Question: When is first-order loss good enough for atomic oxygen crossing a thermal oxide?

I'm modelling radical oxidation of silicon by H₂ and O₂ at 900 °C. Oxygen atoms enter the oxide at concentration C₀, diffuse with coefficient D, are lost at rate k_r C, and react at the silicon with flux k_s C. For oxide thickness x and l = √(D/k_r), I get the steady reacting flux

J₀ = k_s C₀ / [cosh(x/l) + (k_s l/D) sinh(x/l)].

But two oxygen atoms can also meet in the oxide and form O₂. That loss goes as C², not C. Where does my derivation exclude it, and how much does it change J?

Answer:

It is excluded in the balance equation, before any boundary condition is used. For the parameter values assumed below, putting it back lowers the flux by 0.16 % at x = 20 nm. In a thick film it changes the prefactor of the exponential and leaves the decay length alone.

Where the assumption enters

Your steady balance is D C″ = k_r C. Because it is linear, the concentration at the silicon is a fixed fraction of C₀, and J₀ is proportional to C₀. With pair recombination the balance becomes

D C″ = k_r C + k₂ C²,

where k₂C² counts atoms lost per volume and time, both partners included. I keep everything else: steady state, uniform D and k_r, fixed C₀, and J counting atomic oxygen alone.

Measure distance from the silicon outward in units of l and call it z, so the oxide surface is at z = X = x/l. With c = C/C₀, β = k_s l/D and ε = k₂C₀/k_r, the problem is

c″ = c + εc²,  c′(0) = β c(0),  c(X) = 1.

The middle condition says that the flux arriving at the silicon equals the flux reacting there.

The first correction

Start at the silicon with the unknown value c(0) = cᵢ and integrate outward. For ε = 0 the solution is cᵢF(z), with

F(z) = cosh z + β sinh z.

To first order in ε, the extra term acts as a source εcᵢ²F², so

c(z) = cᵢF(z) + εcᵢ²P(z),
P(z) = ∫₀ᶻ sinh(z − s) F(s)² ds.

P and its slope vanish at z = 0, so the condition at the silicon still holds. Doing the integral gives

P(X) = (cosh X − 1)[(1 + β²) cosh X + 2β sinh X + 2 − β²]/3.

Now impose c(X) = 1 and solve for cᵢ to first order:

cᵢ = [1 − εP(X)/F(X)²]/F(X).

Since J = k_s C₀ cᵢ, the corrected flux is

J = J₀ (1 − εG),  G = P(X)/F(X)².

Two limits at fixed β show what G does:

• Thin film, X → 0: G → X²/2, so the correction vanishes with the square of the thickness.
• Thick film, X → ∞: F → (1 + β)eˣ⁄ˡ/2 and P → (1 + β)²e²ˣ⁄ˡ/12, so G → 1/3.

The thick-film flux is therefore

J → [2k_s C₀/(1 + β)] (1 − ε/3) exp(−x/l).

A fit of ln J against x in this limit still returns l. If you then read C₀ from the prefactor with your original formula, you get a value too low by the fraction ε/3. The reason is that C² falls off twice as fast as C on a logarithmic scale, so pair loss is concentrated near the oxide surface.

How large is it here?

We need k₂. Suppose two atoms react whenever they come within a capture radius R, with R small compared with l, x and the mean spacing of the atoms. Seen from one atom, the others diffuse with coefficient 2D, and their steady profile is C(1 − R/r). The inward rate is 4πr² · 2D · CR/r² = 8πRDC. This is the loss rate per atom, so

k₂ = 8πRD  and  ε = 8πR l² C₀.

D has cancelled at fixed l. For a model of your oxide at 900 °C, I assume:

• l = 10 nm
• R = 0.3 nm
• C₀ = 10¹⁶ cm⁻³
• β = 5

These give ε = 0.00754. At x = 20 nm, G = 0.213, and the flux drops by εG = 0.16 %. The thick-film value, ε/3, is 0.25 %.

Evaluating the correction εG at other thicknesses gives the curve below, with l = 10 nm, R = 0.3 nm, C₀ = 10¹⁶ cm⁻³ and β = 5 held fixed. The flux reduction grows with x and then levels off at ε/3, so with these values a thicker oxide does not push it beyond 0.25 %.

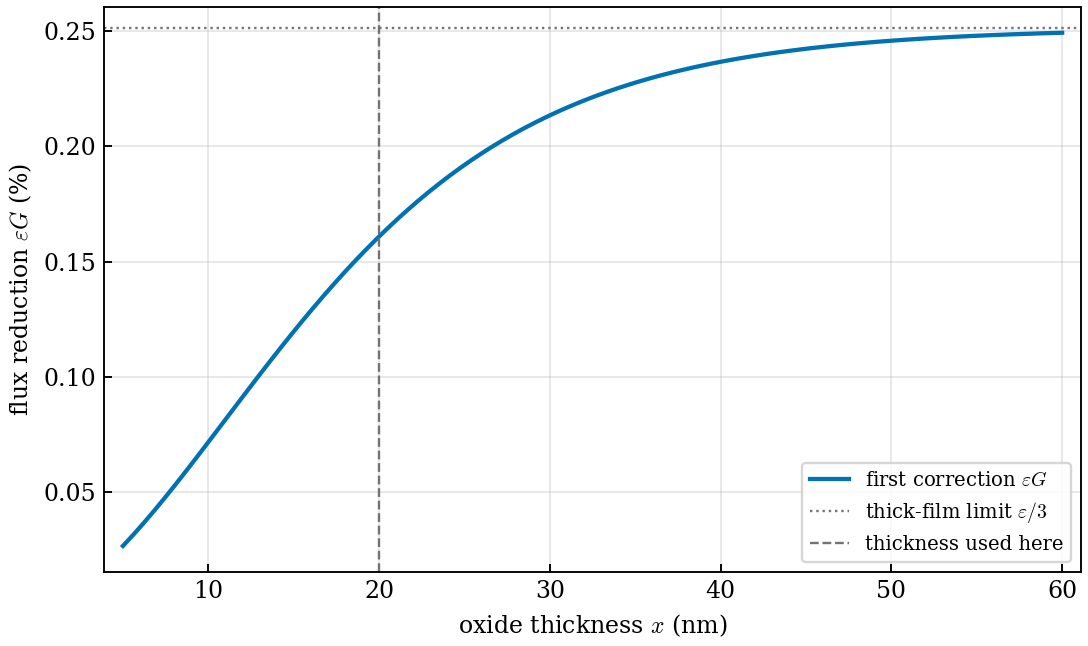

For comparison, the first-order loss you already include matters far more. Without any loss the flux would be k_s C₀/(1 + k_s x/D), and k_r lowers that by 49.8 % at the same thickness.

The number to check in your own model is C₀, because εG is proportional to it. With the other parameters unchanged, the first-order formula reaches a 10 % correction at C₀ = 6.22 × 10¹⁷ cm⁻³. The decay length matters too: at fixed X and β, doubling l makes the correction four times as large.

So for these assumed values you can keep your formula if an error of 0.16 % from pair recombination is acceptable. Otherwise, multiply it by 1 − εG.